# Affinity gained by uncracked arsine in hydride epitaxy of GaAs

Arsenic can enter GaAs from the vapour as As₄ or as AsH₃ that has not yet decomposed. This guide derives the difference in thermodynamic drive between the two routes. At each **Pause**, write down your prediction before reading on.

## 1. Premises and conventions

1. The gas contains GaCl, HCl, AsH₃, As₄, H₂ and N₂. It is an ideal mixture at uniform temperature $T$ and total pressure $P$. Other species are left out of the model.
2. The solid is pure GaAs, and its chemical potential is taken as its standard value at $T$.
3. Partial pressures enter as the pure numbers $a_i=p_i/p^\circ$, with $p^\circ=1$ bar. The chemical potential of a gas is then
$$\mu_i=\mu_i^\circ(T)+RT\ln a_i .$$
4. Both routes are evaluated in the same gas, at the same $T$ and the same set of $a_i$.
5. The affinity of a reaction with extent $\xi$ is $A=-(\partial G/\partial\xi)_{T,P}$. Every growth reaction is written for one mole of GaAs, so $A$ is an energy per mole of GaAs.

At fixed $T$ and $P$, $dG=\sum_i\mu_i\,dn_i$. With $dn_i=\nu_i\,d\xi$, where $\nu_i$ is positive for products and negative for reactants,
$$A=-\sum_i\nu_i\mu_i .$$
A positive $A$ means that $G$ falls as the reaction advances.

## 2. Write the two routes

The As₄ route is
$$\mathrm{GaCl}+\tfrac14\mathrm{As_4}+\tfrac12\mathrm{H_2}\rightarrow\mathrm{GaAs(s)}+\mathrm{HCl}.\qquad(4)$$

**Pause.** Replace $\tfrac14$As₄ by one AsH₃. On which side does H₂ now appear, and with what coefficient?

One AsH₃ brings three hydrogen atoms. One leaves in HCl and the other two form H₂, so hydrogen changes from a reactant to a product:
$$\mathrm{GaCl}+\mathrm{AsH_3}\rightarrow\mathrm{GaAs(s)}+\mathrm{HCl}+\mathrm{H_2}.\qquad(\mathrm H)$$

Insert the chemical potentials into $A=-\sum\nu_i\mu_i$ and collect the standard parts into equilibrium constants $K_4$ and $K_{\mathrm H}$, each defined by $RT\ln K=-\sum\nu_i\mu_i^\circ$:
$$A_4=RT\ln\frac{K_4\,a_{\mathrm{GaCl}}\,a_{\mathrm{As_4}}^{1/4}\,a_{\mathrm{H_2}}^{1/2}}{a_{\mathrm{HCl}}},\qquad
A_{\mathrm H}=RT\ln\frac{K_{\mathrm H}\,a_{\mathrm{GaCl}}\,a_{\mathrm{AsH_3}}}{a_{\mathrm{HCl}}\,a_{\mathrm{H_2}}} .$$

## 3. Subtract the affinities

**Pause.** Which chemical potentials will survive in $A_{\mathrm H}-A_4$?

In terms of chemical potentials,
$$A_4=\mu_{\mathrm{GaCl}}+\tfrac14\mu_{\mathrm{As_4}}+\tfrac12\mu_{\mathrm{H_2}}-\mu_{\mathrm{GaAs}}-\mu_{\mathrm{HCl}},$$
$$A_{\mathrm H}=\mu_{\mathrm{GaCl}}+\mu_{\mathrm{AsH_3}}-\mu_{\mathrm{GaAs}}-\mu_{\mathrm{HCl}}-\mu_{\mathrm{H_2}}.$$
GaCl, HCl and GaAs cancel, which leaves
$$\Delta A\equiv A_{\mathrm H}-A_4=\mu_{\mathrm{AsH_3}}-\tfrac14\mu_{\mathrm{As_4}}-\tfrac32\mu_{\mathrm{H_2}} .$$

This is the affinity of arsine decomposition,
$$\mathrm{AsH_3}\rightleftharpoons\tfrac14\mathrm{As_4}+\tfrac32\mathrm{H_2},\qquad
K_d=\left(\frac{a_{\mathrm{As_4}}^{1/4}a_{\mathrm{H_2}}^{3/2}}{a_{\mathrm{AsH_3}}}\right)_{\mathrm{eq}} .$$
Its standard part is $\mu^\circ_{\mathrm{AsH_3}}-\tfrac14\mu^\circ_{\mathrm{As_4}}-\tfrac32\mu^\circ_{\mathrm{H_2}}=RT\ln K_d$. Adding the logarithms of the $a_i$ gives the result:

$$\boxed{\Delta A=RT\ln\frac{K_d\,a_{\mathrm{AsH_3}}}{a_{\mathrm{As_4}}^{1/4}\,a_{\mathrm{H_2}}^{3/2}}}$$

The constant $K_d$ belongs to the decomposition of one AsH₃. If the reaction is written for four AsH₃, its constant is $K_d^4$, and the fourth root must be taken before it is used here.

## 4. Read the sign

**Pause.** What is $\Delta A$ when arsine, As₄ and H₂ are in mutual equilibrium?

At equilibrium the argument of the logarithm is 1, so $\Delta A=0$ and the two routes have equal affinity. If the gas holds more arsine than equilibrium with its As₄ and H₂ allows, $\Delta A>0$. If it holds less, $\Delta A<0$ and the As₄ route has the larger affinity.

The gain can also be expressed through HCl. Let
$$B=\frac{K_d\,a_{\mathrm{AsH_3}}}{a_{\mathrm{As_4}}^{1/4}a_{\mathrm{H_2}}^{3/2}},\qquad \Delta A=RT\ln B .$$
Hold all other $a_i$ fixed and find the HCl pressure at which each affinity reaches zero:
$$a_{\mathrm{HCl}}^{(4)}=K_4a_{\mathrm{GaCl}}a_{\mathrm{As_4}}^{1/4}a_{\mathrm{H_2}}^{1/2},\qquad
a_{\mathrm{HCl}}^{(\mathrm H)}=K_{\mathrm H}\frac{a_{\mathrm{GaCl}}a_{\mathrm{AsH_3}}}{a_{\mathrm{H_2}}} .$$
Reaction (H) is the sum of reaction (4) and arsine decomposition, so $K_{\mathrm H}=K_4K_d$. The ratio of the two HCl pressures is therefore $B$. For $B>1$ there is a range of HCl pressure in which reaction (4) is driven backwards while reaction (H) is still driven towards GaAs.

These statements concern the direction of the drive. No rate law has been assumed, so no growth rate follows from them.

## 5. Connect the gain to the cracked fraction

Take one mole of gas before any arsine cracks. It contains $y_{\mathrm A}$ mole of AsH₃, $y_{\mathrm H}$ mole of H₂ and no As₄. Let a fraction $x$ of the arsine decompose, and evaluate the gas before any GaAs is deposited.

**Pause.** How many moles of As₄ and H₂ are present after cracking? Does the total stay at one mole?

Each mole of decomposed AsH₃ yields $\tfrac14$ mole of As₄ and $\tfrac32$ mole of H₂:

| Species | Amount in moles |
|---|---|
| AsH₃ | $y_{\mathrm A}(1-x)$ |
| As₄ | $y_{\mathrm A}x/4$ |
| H₂ | $y_{\mathrm H}+\tfrac32y_{\mathrm A}x$ |
| All gases | $N=1+\tfrac34y_{\mathrm A}x$ |

The total grows because one mole of arsine becomes $\tfrac14+\tfrac32=\tfrac74$ mole of products. Each $a_i$ is its amount times $P/(Np^\circ)$. In $B$, the factor $P/(Np^\circ)$ has the exponent $1-\tfrac14-\tfrac32=-\tfrac34$, and the 4 under the As₄ amount contributes $4^{1/4}=\sqrt2$. Hence
$$\Delta A(x)=RT\ln\left[\frac{\sqrt2\,K_d\,(1-x)\,y_{\mathrm A}^{3/4}N^{3/4}}{x^{1/4}\left(y_{\mathrm H}+\tfrac32y_{\mathrm A}x\right)^{3/2}}\left(\frac{p^\circ}{P}\right)^{3/4}\right].$$

**Pause.** Does further cracking raise or lower the gain?

Differentiate at fixed $T$, $P$ and feed:
$$\frac{1}{RT}\frac{d\Delta A}{dx}=-\frac1{1-x}-\frac1{4x}-\frac{9y_{\mathrm A}/4}{y_{\mathrm H}+\frac32y_{\mathrm A}x}+\frac{9y_{\mathrm A}/16}{N}.$$
Compare the last two terms. The positive one equals $(9y_{\mathrm A}/4)/(4N)$, and $4N=4+3y_{\mathrm A}x$ exceeds $y_{\mathrm H}+\tfrac32y_{\mathrm A}x$ because $y_{\mathrm H}\le1$. The positive term is therefore smaller than the negative term before it, and the whole derivative is negative for $0<x<1$.

The gain thus falls steadily as arsine cracks. It tends to $+\infty$ for $x\to0$ and to $-\infty$ for $x\to1$, so it crosses zero once, at the equilibrium fraction $x_{\mathrm{eq}}$.

The divergence at $x\to0$ comes from the vanishing As₄ pressure, which sends $A_4$ to $-\infty$. With GaCl, HCl and H₂ present, $A_{\mathrm H}$ remains finite there. A large gain therefore does not by itself show that $A_{\mathrm H}$ is large.

## 6. Replace H₂ by N₂

Compare two feeds with the same $T$, $P$, $x$, $y_{\mathrm A}$, GaCl and HCl. In the second feed, N₂ replaces part of the H₂ mole for mole, so $N$ is unchanged. Define the ratio of hydrogen pressures after cracking,
$$\rho=\frac{y_{\mathrm H}^{\mathrm{rich}}+\frac32y_{\mathrm A}x}{y_{\mathrm H}^{\mathrm{lean}}+\frac32y_{\mathrm A}x}>1 .$$

**Pause.** Do both affinities move in the same direction when H₂ is reduced?

They do not, because H₂ is a reactant in (4) and a product in (H). From the expressions in Section 2,
$$A_4^{\mathrm{lean}}-A_4^{\mathrm{rich}}=-\tfrac12RT\ln\rho,\qquad
A_{\mathrm H}^{\mathrm{lean}}-A_{\mathrm H}^{\mathrm{rich}}=+RT\ln\rho .$$
Subtracting the first from the second gives
$$\Delta A^{\mathrm{lean}}-\Delta A^{\mathrm{rich}}=\tfrac32RT\ln\rho .$$
Two thirds of this increase is a real rise in the drive of the arsine route. The remaining third is a loss of drive in the As₄ route.

## 7. Numerical illustration: GaAs in N₂-rich carrier

Consider a model gas at $T$ = 920 K, with total pressure 10⁵ Pa and standard pressure 10⁵ Pa. The feed has $y_{\mathrm A}$ = 0.02. Its hydrogen fraction is $y_{\mathrm H}$ = 0.05 in the N₂-rich carrier and 0.95 in an H₂-rich carrier used for comparison. GaCl and HCl have the same amounts in both feeds and together take less than 0.0300 of the feed; N₂ makes up the remainder.

Two parameters are assumed: the decomposition constant $K_d$ = 10⁴ at this temperature, and the cracked fraction $x$ = 0.3 in both carriers. The results below belong to this model.

**Pause.** Before reading the table, decide which entries must be equal in its two columns.

The total $N$ = 1.0045 is common to both feeds, and so are the pressures of AsH₃ and As₄. The hydrogen pressure differs:

| Quantity | N₂-rich | H₂-rich |
|---|---|---|
| $a_{\mathrm{AsH_3}}$ | 0.0139 | 0.0139 |
| $a_{\mathrm{As_4}}$ | 0.00149 | 0.00149 |
| $a_{\mathrm{H_2}}$ | 0.0587 | 0.955 |
| $B$ | 4.98 × 10⁴ | 760 |
| $\Delta A$ in kJ/mol | 82.7 | 50.7 |

In the N₂-rich gas, the arsine route has an affinity larger by 82.7 kJ per mole of GaAs, or 0.857 eV per formula unit.

The change of carrier has $\rho$ = 16.3. Going from H₂-rich to N₂-rich gas raises $A_{\mathrm H}$ by 21.3 kJ/mol and lowers $A_4$ by 10.7 kJ/mol. Together these changes raise the gain by 32.0 kJ/mol, the difference between the two entries in the last row of the table.

Finally, solving $\Delta A(x)=0$ for the N₂-rich feed gives an uncracked fraction $1-x_{\mathrm{eq}}$ = 2.98 × 10⁻⁵. At the assumed cracked fraction, the uncracked fraction is 0.700, which is larger than this equilibrium value, so the gain is positive. If cracking proceeds to $x_{\mathrm{eq}}$ before deposition, the gain is zero.

Solving $\Delta A(x)=0$ means finding where the gain, plotted here against the uncracked fraction $1-x$ for both carriers, crosses zero. The temperature is held at 920 K, the total pressure at 10⁵ Pa, $y_{\mathrm A}$ at 0.02 and $K_d$ at 10⁴, and the curves end on the right at the assumed uncracked fraction of 0.700. The gain falls towards the left as arsine cracks, and the H₂-rich curve lies lower and reaches zero while more arsine is still uncracked.

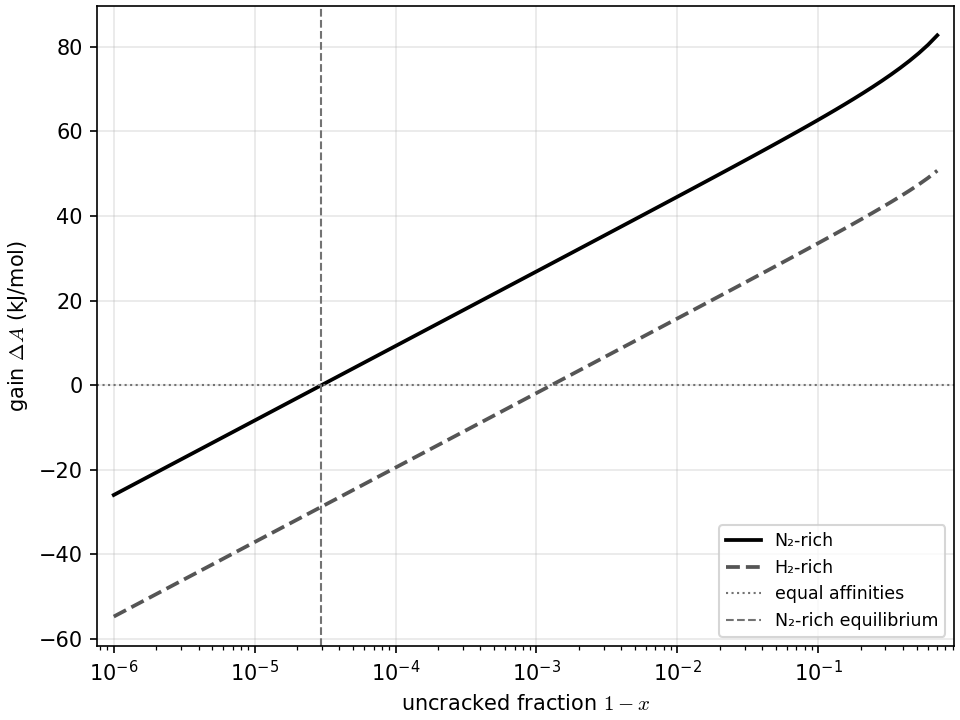

